A model metallic chain, treated self-consistently in mean field, needs a Fermi–Dirac smearing width $\sigma$. Smearing is only a numerical aid here, and a larger $\sigma$ eases the demand on k-points. The force $\phi$ on site B at displacement $u = 0.25$ Å must stay within 10 meV/Å of its zero-smearing value. Choose between $\sigma = 0.1$ and $0.2$ eV using the electronic entropy $S$ alone, then check the choice against the forces.

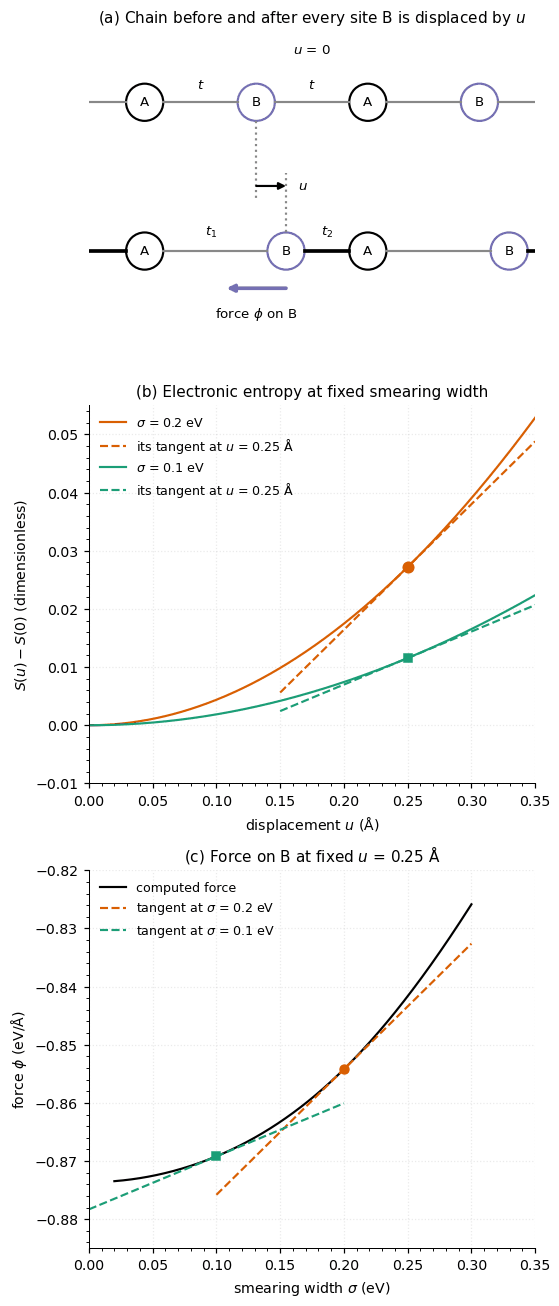

**Estimate from the entropy.** With electron number fixed, the free energy $F = E - \sigma S$ gives both $\phi = -\partial F/\partial u$ and $S = -\partial F/\partial\sigma$. Its mixed derivatives are equal, so

$$\left(\frac{\partial S}{\partial u}\right)_{\sigma} = \left(\frac{\partial \phi}{\partial \sigma}\right)_{u}.$$

When the k-mesh resolves $\sigma$ and the density of states is smooth near the Fermi level, the force error starts as $\sigma^2$. It is then about $(\sigma/2)\,\partial S/\partial u$.

In (b), the teal dashed line rises by about 0.018 over 0.20 Å, a slope of 0.09 Å⁻¹. The estimated error at 0.1 eV is

$$0.05\ \text{eV} \times 0.09\ \text{Å}^{-1} = 4.5\ \text{meV/Å}.$$

Repeat this with the orange dashed line, now multiplying its slope by 0.1 eV. The result is about twice the allowance, which rules out 0.2 eV.

**Check from the forces.** Panel (c) holds the atom still and varies the width instead. Measure the teal dashed line there from end to end: its rise in eV/Å over its run in eV reproduces the entropy slope. The error itself is the height of the teal square above the flat left end of the black curve, about 4 meV/Å.

**Choice: $\sigma = 0.1$ eV.** The entropy estimate leaves 5.5 meV/Å of the allowance unused. For the margin in width, follow the black curve until it has climbed 0.010 eV/Å from its left end: that happens near 0.15 eV, so the setting could grow by about half before this force fails the specification.